Leakage through a purge curtain with shear dispersion from the moving substrate

Result

In spatial atomic layer deposition a curtain of purge gas separates the reactant zones. Let a flat substrate move at speed U under a fixed head, across a gap of height h. The purge gas flows against this motion with mean speed V > 0. Here V is the net volume flow per unit cross-section of the gap, so it includes the gas that the substrate drags along.

A dilute reactant of diffusivity D, which neither wall takes up, penetrates the curtain. In a steady state with no net reactant flux, its gap-averaged concentration falls from c₀ to c_w over the curtain width w, with

c_w/c₀ = exp(−Vw/De),   (1)

De = D + (h²/D)[U²/120 + (V + U/2)²/210].   (2)

If the far end of the curtain is instead a perfect sink, the number of molecules that leak through per unit time and unit curtain length is

Γ = Vhc₀/[exp(Vw/De) − 1].   (3)

The decay length is ℓ = De/V. Equation (2) is the leading order of an expansion in the parameter

δ = (U + V)h²/(π²Dℓ).   (4)

A small δ implies ℓ ≫ h, but ℓ ≫ h does not imply a small δ. The premises, the proof and the first correction follow in the solution.

Problem

A rotary table turns at f = 2 revolutions per second under a head with a gap h = 1 mm. The gas is Ar at p = 50 mbar and T = 473 K. At the radius r = 0.3 m, a curtain of width w = 50 mm lies between the edge of the TiCl₄ zone and a purge slot. The substrate moves from the TiCl₄ zone towards the slot, and Ar flows the other way with net mean speed V = 0.15 m/s. The mole fraction of TiCl₄ at the edge of its zone is X₀ = 0.01.

Take an assumed diffusivity D = 3 cm²/s for TiCl₄ in Ar and an assumed gas viscosity μ = 3 × 10⁻⁵ Pa s. Both are parameters of a model, and the results belong to that model.

(a) Find the velocity profile and the pressure difference that sustains the purge.

(b) Derive equations (1) to (3) and the first correction to the decay length.

(c) Evaluate De, the attenuation c_w/c₀ and the leak rate Γ. Compare the attenuation with that for a table at rest, and find the width that gives c_w/c₀ = 10⁻⁶.

(d) Check the decay length against a numerical solution of the transport equation.

Solution

Premises and conventions

The coordinate x runs along the substrate motion, from the edge of the TiCl₄ zone at x = 0 to the purge slot at x = w. The coordinate y runs from the substrate at y = 0 to the head at y = h. Angle brackets denote an average over the gap. The model has the following premises.

• The gap at radius r is a plane channel with U = 2πfr. Curvature and radial transport are left out.
• The flow is steady, isothermal, laminar and fully developed, with constant density and viscosity and no slip at the walls.
• The reactant is dilute, has constant D and does not react in the gas.
• Both walls are inert. The substrate is taken as already saturated, and neither wall takes up or releases reactant.
• End conditions are imposed on the gap-averaged concentration. Of the solutions found in step 2, the constant and the most slowly decaying mode are kept. The others, whose ranges are found in step 6, are dropped.

1. Flow in the gap

For fully developed flow the Navier–Stokes equation reduces to μ d²u/dy² = dp/dx, with u(0) = U and u(h) = 0. Its solution is the sum of a Couette part and a Poiseuille part:

u(y) = U(1 − y/h) − 6W(y/h)(1 − y/h),   W = (h²/(12μ)) dp/dx.   (5)

The gap average is ⟨u⟩ = U/2 − W, and by the definition of V it equals −V. Hence

W = V + U/2,   Δp = p(w) − p(0) = 12μWw/h².   (6)

The pressure-driven flow has to cancel the mean drag U/2 and supply the net purge V as well.

The profile factorises as u = (1 − y/h)(U − 6Wy/h). The gas below the height y₀ = Uh/(6W) therefore moves with the substrate into the curtain, and the gas above it moves back towards the TiCl₄ zone.

2. Modes of the concentration and the leak

The steady number density c(x, y) of the reactant obeys

u ∂c/∂x = D(∂²c/∂x² + ∂²c/∂y²),   (7)

with ∂c/∂y = 0 at both walls. Introduce the coordinate s = y/h − 1/2, which runs from −1/2 to 1/2, and three Péclet numbers:

A = Uh/D,   P = Vh/D,   B = Wh/D = P + A/2.

Equation (5) then reads uh/D = −P + q(s), where

q(s) = −As + B(6s² − 1/2),   ⟨q⟩ = 0.   (8)

The coefficients of equation (7) do not depend on x, so we seek modes c = φ(s) exp(−kx). With κ = kh, and primes for derivatives with respect to s,

φ″ + κqφ = λφ,   λ = κP − κ²,   φ′(±1/2) = 0.   (9)

One solution is a constant, with κ = 0. The slow mode is the solution with the smallest positive κ, normalised to ⟨φ⟩ = 1.

The mean reactant flux along x is J = ⟨uc − D ∂c/∂x⟩. Averaging equation (7) over the gap shows that J is independent of x. The flux of a mode with k ≠ 0 is proportional to exp(−kx), so it must vanish. A constant concentration C carries the flux −VC. For the two solutions together,

⟨c⟩ = C + C₁ exp(−kx),   J = −VC.

The end values ⟨c⟩ = c₀ at x = 0 and ⟨c⟩ = c_w at x = w fix C and C₁, and give

J = V[c₀ exp(−kw) − c_w]/[1 − exp(−kw)].   (10)

For J = 0 this yields c_w/c₀ = exp(−kw). For c_w = 0 it yields Γ = hJ = Vhc₀/[exp(kw) − 1], the largest leak for any c_w ≥ 0. These are equations (1) and (3) once k = V/De has been shown.

3. The decay constant

Treat λ in equation (9) as an eigenvalue that depends on κ, and follow the branch that starts from φ = 1 and λ = 0. Write

φ = 1 + κχ + κ²ψ + …,

where χ and ψ have zero mean and zero slope at the walls. The gap average of equation (9) gives λ = κ⟨qφ⟩. Because ⟨q⟩ = 0, there is no term linear in κ:

λ = Gκ² + Hκ³ + …,   G = ⟨qχ⟩,   H = ⟨qψ⟩.   (11)

The first and second orders of equation (9) are

χ″ = −q,   ψ″ = G − qχ.

Integrating the first of these twice, with the wall condition and ⟨χ⟩ = 0, gives

χ′ = (A/2)(s² − 1/4) − B(2s³ − s/2),

χ = A(s³/6 − s/8) − B(s⁴/2 − s²/4 + 7/480).

An integration by parts turns G into ⟨χ′²⟩. The A part of χ′ is even in s and the B part is odd, so their cross term averages to zero. With the moments ⟨s²ⁿ⟩ = 1/[4ⁿ(2n + 1)],

G = (A²/4)⟨(s² − 1/4)²⟩ + B²⟨(2s³ − s/2)²⟩ = A²/120 + B²/210.   (12)

Two integrations by parts give H = −⟨χ″ψ⟩ = −⟨χψ″⟩ = ⟨qχ²⟩, so ψ itself is not needed. The terms in A³ and AB² are odd in s and drop out, which leaves

H = (B/210)(31A²/360 + B²/330).   (13)

Now set the series (11) equal to κP − κ² and divide by κ:

P = (1 + G)κ + Hκ² + ….   (14)

To leading order κ takes the value κ₀ = P/(1 + G), so that

k = κ₀/h = V/[D(1 + G)].

Thus k = V/De with De = D(1 + G). Inserting A = Uh/D and B = (V + U/2)h/D in equation (12) gives equation (2), and with it equations (1) and (3).

4. Range of validity and first correction

Without the term κqφ, the eigenvalues of equation (9) are λ = −n²π² with n = 0, 1, 2, …, so the one we follow lies at a distance π² from its neighbour. The largest value of |q| is reached at the substrate and equals A/2 + B = A + P.

By Kato's theorem for a bounded perturbation of a self-adjoint operator, the series for a simple eigenvalue converges when the norm of the perturbation is less than half the distance to the rest of the spectrum. The series (11) therefore converges for κ(A + P) < π²/2. At κ = κ₀ = h/ℓ this condition is δ < 1/2, since

κ₀(A + P)/π² = (U + V)h²/(π²Dℓ) = δ.

Keeping the term in H in equation (14) gives a quadratic equation with the positive root

κ₁ = 2κ₀/[1 + √(1 + 4ε)],   ε = HP/(1 + G)².   (15)

For small ε this is κ₀(1 − ε). Since H is positive, the correction then lengthens the decay length by the fraction ε and multiplies the attenuation (1) by about exp(εw/ℓ).

Because κ₀ ≤ P ≤ A + P, we have (h/ℓ)² ≤ π²δ, so a small δ implies ℓ ≫ h. The converse fails. For U = 0 and P → ∞, the ratio ℓ/h = (1 + P²/210)/P grows without limit, while δ tends to 210/π² and ε tends to 7/11.

5. Numbers

The substrate speed and the mean speed of the pressure-driven flow are

U = 2π × 2 s⁻¹ × 0.3 m = 3.77 m/s,

W = 0.15 m/s + 1.885 m/s = 2.035 m/s.

The layer that moves into the curtain has the thickness y₀ = 0.309 mm. Equation (6) gives

Δp = 12 × 3 × 10⁻⁵ Pa s × 2.035 m/s × 0.0500 m/(0.00100 m)² = 36.6 Pa,

which is 0.73 % of the working pressure. If Δp is held fixed, W is fixed too, and V = W − U/2 falls as the table speeds up. The net purge then vanishes at the rotation rate W/(πr) = 2.16 s⁻¹, which is 8.0 % above the given rate.

With h/D = 3.33 s/m, the Péclet numbers are A = 12.57, P = 0.500 and B = 6.783. The Couette term of equation (12) is A²/120 = 1.316 and the Poiseuille term is B²/210 = 0.219. Hence

De = 3 cm²/s × (1 + 1.316 + 0.219) = 7.61 cm²/s,

ℓ = (7.61 × 10⁻⁴ m²/s)/(0.15 m/s) = 5.07 mm.

The exponent is w/ℓ = 9.86, and equation (1) gives

c_w/c₀ = 5.2 × 10⁻⁵.

For a table at rest with the same V, equation (2) gives De = 3.004 cm²/s and an attenuation of 1.4 × 10⁻¹¹. At equal net purge flow, the motion of the substrate raises the concentration at the far end by a factor of 3.6 × 10⁶.

The ideal gas law gives the concentration at the edge of the zone, with k_B the Boltzmann constant:

c₀ = X₀p/(k_B T) = 0.01 × 5000 Pa/(6.53 × 10⁻²¹ J) = 7.66 × 10²¹ m⁻³.

By equation (3), the leak into a perfect sink is

Γ = 0.15 m/s × 0.00100 m × 7.66 × 10²¹ m⁻³/[exp(9.86) − 1] = 6.0 × 10¹³ m⁻¹ s⁻¹.

The width that gives the required attenuation is

w* = ℓ ln(c₀/c_w) = 5.07 mm × 13.8 = 70.0 mm.

6. Check against the transport equation

The expansion parameter is δ = 0.261. This is below 1/2, so the series (11) converges at κ₀ and at every smaller positive κ. Equation (13) gives H = 0.444, and equation (15) gives ε = 0.0345.

For a solution that does not use the series, expand φ in the 16 functions cos(nπy/h) with n = 0 to 15 and project equation (9) on each of them. This gives a matrix eigenvalue problem that is quadratic in κ. Its smallest positive root is the slow mode. The three results are:

• Leading order, equation (2): κ = 0.1972, decay length 5.07 mm, attenuation 5.2 × 10⁻⁵.
• First correction, equation (15): κ = 0.1909, decay length 5.24 mm, attenuation 7.2 × 10⁻⁵.
• Numerical solution: κ = 0.1911, decay length 5.23 mm, attenuation 7.1 × 10⁻⁵.

The nearest other nonzero roots are κ = 4.12 and κ = −3.81. The corresponding modes decay away from x = 0 and x = w over 0.24 mm and 0.26 mm respectively. Both lengths are shorter than the gap height, so the dropped modes are confined to the ends of the curtain.

The corrected decay constant κ₁ differs from the numerical one by 0.1 %. Equation (2) overestimates the decay constant by 3.2 %, and over the given width it underestimates c_w/c₀ by a factor of 1.36. With the numerical decay constant, the leak into a perfect sink is 8.1 × 10¹³ m⁻¹ s⁻¹, and the width needed for an attenuation of 10⁻⁶ is 72.3 mm, against 70.0 mm from equations (1) and (2).

The concentration at the far end rises by many orders of magnitude as the table speeds up, and it passes the required c_w/c₀ = 10⁻⁶ before the given rate of 2 s⁻¹ is reached. The curves show c_w/c₀ against f at leading order and with the first correction, for r = 0.3 m, h = 1 mm, w = 50 mm and D = 3 cm²/s, with Δp adjusted to keep V = 0.15 m/s. The correction raises c_w/c₀ only slightly compared with the effect of the shear dispersion already contained in equation (2).

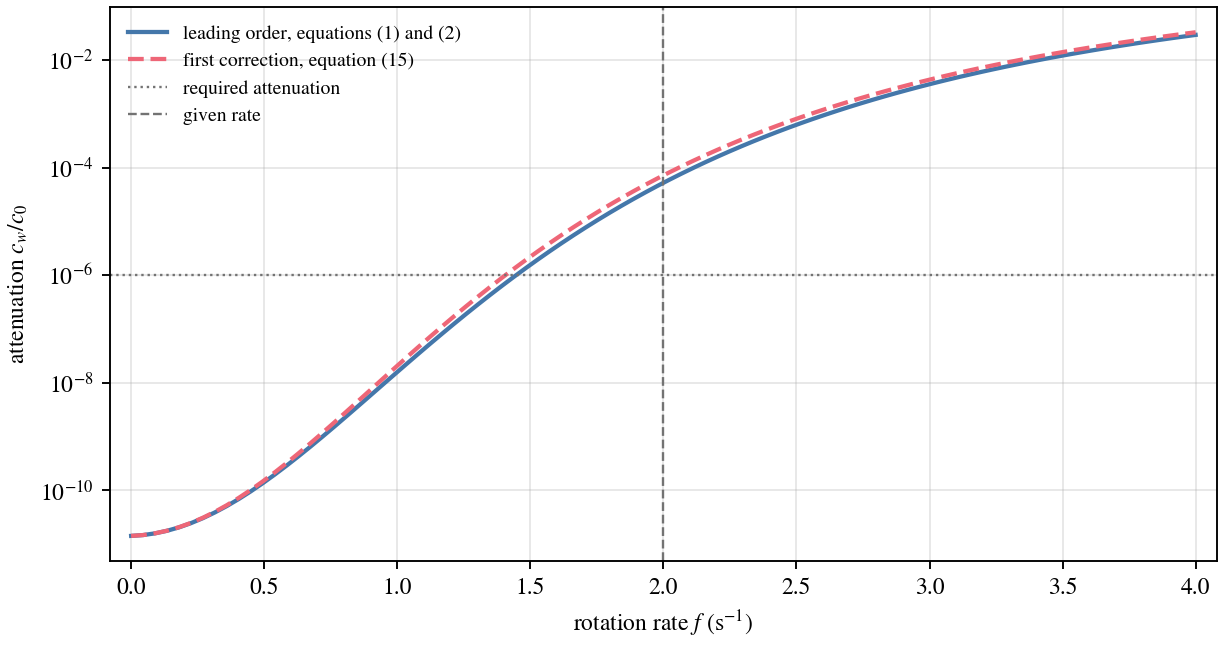

